# Vibrational energy left by a short-lived resonance: limits and scaling for a Ge–H stretch

## Premises and the closed form

I take one harmonic adsorbate mode with coordinate $x$, mass $m$, force constant $k$ and angular frequency $\omega=\sqrt{k/m}$. Electronic excitation moves the minimum from $0$ to $d$ and leaves $k$ and $m$ unchanged. My further premises are:

- The transitions into and out of the resonance are sudden, so they leave the state of the mode unchanged.
- The dwell time $t$ has the density $e^{-t/T}/T$. The decay rate $1/T$ does not depend on $x$.
- The mode is undamped while the resonance lives.
- The mode starts in its ground state. Energies are counted from that state, after the return to the original potential.

In the shifted potential the mean position and momentum start from zero and follow

$$\langle x\rangle=d\,(1-\cos\omega t),\qquad \langle p\rangle=m\omega d\,\sin\omega t .$$

The fluctuations about these means evolve under the same $k$ and $m$ as before, so their energy stays at the zero-point value. The energy added by a dwell of length $t$ is therefore

$$\Delta E(t)=\frac{k\langle x\rangle^2}{2}+\frac{\langle p\rangle^2}{2m}=k d^2\,(1-\cos\omega t).$$

The exponential average of $\cos\omega t$ is $1/(1+\omega^2T^2)$. With $\theta=\omega T$ I get

$$\boxed{\;E=k d^2\,\frac{\theta^2}{1+\theta^2}\;}$$

The step from the means to $\Delta E(t)$ used $\langle x\rangle=\langle p\rangle=0$ at the start. Every stationary state of the original oscillator has this property, and so does a thermal mixture of them. The mean energy gain is thus independent of the initial temperature of the mode.

## Dimensional analysis

The quantities $E,k,d,\omega,T,\hbar$ involve three independent dimensions, which leaves three dimensionless groups. I choose

$$\frac{E}{kd^2},\qquad \theta=\omega T,\qquad S=\frac{kd^2}{2\hbar\omega}.$$

Dimensional analysis alone allows $E=kd^2f(\theta,S)$. The derivation above shows that $f$ does not depend on $S$, so $\hbar$ drops out of the mean energy. It returns in the mean number of quanta,

$$\bar n=\frac{E}{\hbar\omega}=2S\,\frac{\theta^2}{1+\theta^2},$$

and in the probabilities of the individual levels.

The energy scale $kd^2$ is twice the relaxation energy $kd^2/2=S\hbar\omega$ of the shifted potential.

## Lifetime: short and long

**Short lifetime, $\theta\ll1$.** Expanding the closed form gives

$$E=kd^2\left(\theta^2-\theta^4+\dots\right)=\frac{k^2d^2T^2}{m}\left(1-\theta^2+\dots\right).$$

The leading term has a direct reading. The mode feels a constant force $F=kd$ and gains momentum $Ft$, hence energy $F^2t^2/2m$. Since $\langle t^2\rangle=2T^2$, the average is $F^2T^2/m$. A fixed dwell time $t=T$ would give half of this. The factor of two comes from the spread of dwell times.

**Long lifetime, $\theta\gg1$.** Here

$$E=kd^2\left(1-\frac1{\theta^2}+\dots\right).$$

A fixed dwell time would leave an energy oscillating between $0$ and $2kd^2$. The exponential spread averages the oscillation away and leaves the midpoint.

**Crossover.** The two leading laws, $kd^2\theta^2$ and $kd^2$, meet at $\theta=1$, that is at $T=1/\omega$. There the closed form gives $kd^2/2$. In terms of the lifetime width $\hbar/T$, the crossover lies at $\hbar/T=\hbar\omega$.

The errors of the leading laws follow by division:

$$\frac{kd^2\theta^2}{E}=1+\theta^2,\qquad \frac{kd^2}{E}=1+\frac1{\theta^2}.$$

For a tolerated relative excess $\epsilon<1$, the short law serves for $\theta\le\sqrt\epsilon$ and the long law for $\theta\ge1/\sqrt\epsilon$. The crossover region spans a factor $1/\epsilon$ in lifetime. With the first correction included, the ratios to $E$ become $1-\theta^4$ and $1-\theta^{-4}$.

## Mass, force constant and displacement

A limit in $k$ or $\omega$ has a meaning once I say what is held fixed. I therefore write the result in two equivalent forms:

$$E=\frac{k^2d^2T^2}{m+kT^2}=\frac{F^2T^2}{m+kT^2},\qquad F=kd .$$

The local exponent is the logarithmic derivative of $E$ with respect to the varied parameter.

| Varied | Held fixed | Local exponent | Small value | Large value |
|---|---|---|---|---|
| $T$ | $k,m,d$ | $2/(1+\theta^2)$ | $(k^2d^2T^2/m)(1-\theta^2)$ | $kd^2(1-\theta^{-2})$ |
| $m$ | $k,d,T$ | $-1/(1+\theta^2)$ | $kd^2-md^2/T^2$ | $(k^2d^2T^2/m)(1-kT^2/m)$ |
| $k$ | $m,d,T$ | $1+1/(1+\theta^2)$ | $(k^2d^2T^2/m)(1-kT^2/m)$ | $kd^2-md^2/T^2$ |
| $k$ | $m,F,T$ | $-\theta^2/(1+\theta^2)$ | $(F^2T^2/m)(1-kT^2/m)$ | $(F^2/k)(1-m/kT^2)$ |
| $d$ | $k,m,T$ | $2$ | $\propto d^2$ | $\propto d^2$ |

The first four rows share the crossover $kT^2=m$. Stiffening the mode raises $E$ at fixed displacement and lowers it at fixed force. Varying $\omega$ at fixed $k$ is the mass row read through $m=k/\omega^2$: $E$ grows as $\omega^2$ at small $\omega$ and saturates at large $\omega$.

The mean number of quanta behaves differently with mass. At fixed $k,d,T$,

$$\bar n=\frac{kd^2T}{\hbar}\,\frac{\theta}{1+\theta^2}.$$

This has its maximum $kd^2T/2\hbar$ at $\theta=1$, or $m=kT^2$. For $m\ll kT^2$, $\bar n$ grows as $\sqrt m$. For $m\gg kT^2$ it falls as $1/\sqrt m$.

## What displacement changes: the level populations

The mean energy has no crossover in $d$, but the populations do. After a dwell with phase $\varphi=\omega t$, the ground state has become a displaced ground state. Its level populations are Poissonian with mean

$$n(\varphi)=2S(1-\cos\varphi).$$

**Small displacement.** The one-quantum probability is $P_1=\langle n e^{-n}\rangle=\langle n\rangle-\langle n^2\rangle+\dots$. The second moment needs

$$\left\langle(1-\cos\varphi)^2\right\rangle=\frac{6\theta^4}{(1+\theta^2)(1+4\theta^2)},$$

so that

$$P_1=\bar n\left[1-\frac{12S\theta^2}{1+4\theta^2}+O(S^2)\right].$$

I place the crossover where the first correction reaches one:

$$S_1=\frac{1+4\theta^2}{12\,\theta^2},\qquad d_1=\sqrt{\frac{2\hbar\omega S_1}{k}} .$$

For $\theta\ll1$ this is $\bar n\approx1/6$, and for $\theta\gg1$ it is $S\approx1/3$.

**Large displacement.** The mode stays in its ground state if the resonance decays close to $\varphi=0,2\pi,4\pi,\dots$, where $n\approx S\,\delta^2$ at a distance $\delta$ from the return point. The first point contributes half a Gaussian and each later one a full Gaussian weighted by $e^{-2\pi j/\theta}$. Summing the geometric series, and keeping the slope of the decay factor at the first point, I find at fixed $\theta$

$$P_0=\frac{\sqrt\pi}{2\theta\sqrt S}\coth\frac{\pi}{\theta}-\frac{1}{2S\theta^2}+O(S^{-3/2}).$$

The slope terms cancel at the later points because the Gaussians there are two-sided. Since $S\propto d^2$, the ground-state survival falls as $1/d$ at large displacement, rather than exponentially in $d^2$ as it does for a fixed dwell time with $\cos\omega t\ne1$.

## Numbers for a model Ge–H stretch on Ge(100)

I hold the Ge atom fixed, so the moving mass is that of hydrogen, 1.008 amu. The assumed parameters are a stretch wavenumber of 2000 cm$^{-1}$, a displacement $d=$ 0.1 Å and a lifetime $T=$ 1 fs. All results below belong to this model.

| Quantity | Value |
|---|---|
| $\omega$ | 0.377 fs$^{-1}$ |
| $k=m\omega^2$ | 238 N/m |
| $\hbar\omega$ | 248 meV |
| $kd^2$ | 148 meV |
| $S$ | 0.299 |
| $\theta$ | 0.377 |
| $E$ | 18.4 meV |
| $\bar n$ | 0.0743 |

The crossover lifetime is $1/\omega=$ 2.65 fs, so the model sits on the short side. Its lifetime width $\hbar/T=$ 658 meV exceeds the vibrational quantum. The leading short-lifetime law gives 21.0 meV, and with its first correction 18.1 meV. For a tolerance of 10 %, the short law serves up to 0.839 fs and the long law from 8.39 fs. The assumed lifetime falls between these bounds, so I keep the closed form.

The closed form stays below both leading laws and bends from one towards the other around their crossing at $T=1/\omega$, where it reaches half of $kd^2$. The curves show the mean energy $E$ against the lifetime $T$ on logarithmic axes, for hydrogen with the stretch wavenumber held at 2000 cm$^{-1}$ and the displacement at 0.1 Å.

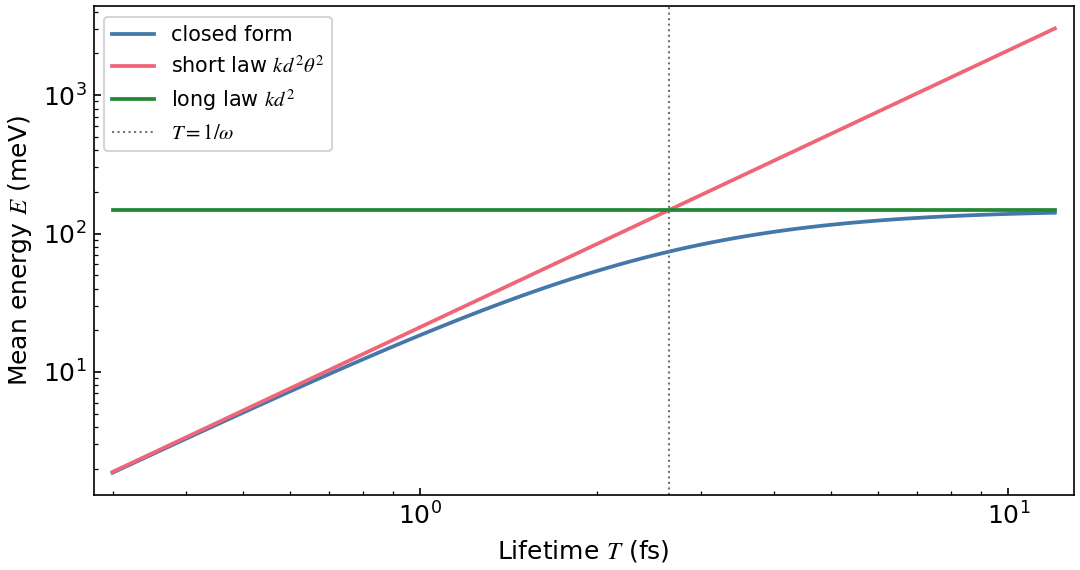

Varying the assumed lifetime with the other parameters unchanged gives:

| $T$ (fs) | $\theta$ | $E$ (meV) | $\bar n$ | exponent in $T$ |
|---|---|---|---|---|
| 0.3 | 0.113 | 1.87 | 0.00754 | 1.97 |
| 1.0 | 0.377 | 18.4 | 0.0743 | 1.75 |
| 3.0 | 1.13 | 83.2 | 0.335 | 0.878 |
| 10.0 | 3.77 | 139 | 0.559 | 0.132 |

**Isotope change.** I replace hydrogen by deuterium, 2.014 amu, at the same $k$, $d$ and $T$. The energy ratio is

$$\frac{E_{\mathrm H}}{E_{\mathrm D}}=\frac{m_{\mathrm D}+kT^2}{m_{\mathrm H}+kT^2},$$

which evaluates to 1.87. Its short-lifetime limit is the mass ratio 2.00, and its long-lifetime limit is one. The mass of greatest $\bar n$, $kT^2=$ 0.143 amu, lies below both isotopes. Deuterium therefore receives fewer quanta as well as less energy: the ratio $\bar n_{\mathrm H}/\bar n_{\mathrm D}$ is 1.33.

**Populations.** Numerical averaging of $n e^{-n}$ gives $P_1=$ 0.0556, against $\bar n=$ 0.0743 from the leading small-displacement term and 0.0502 with the first correction. The crossover displacement is $d_1=$ 0.175 Å. The assumed $d$ is below it, yet the correction already removes 32.5 % of the leading term. The mean energy needs no such correction, since its dependence on $d$ is quadratic throughout the model.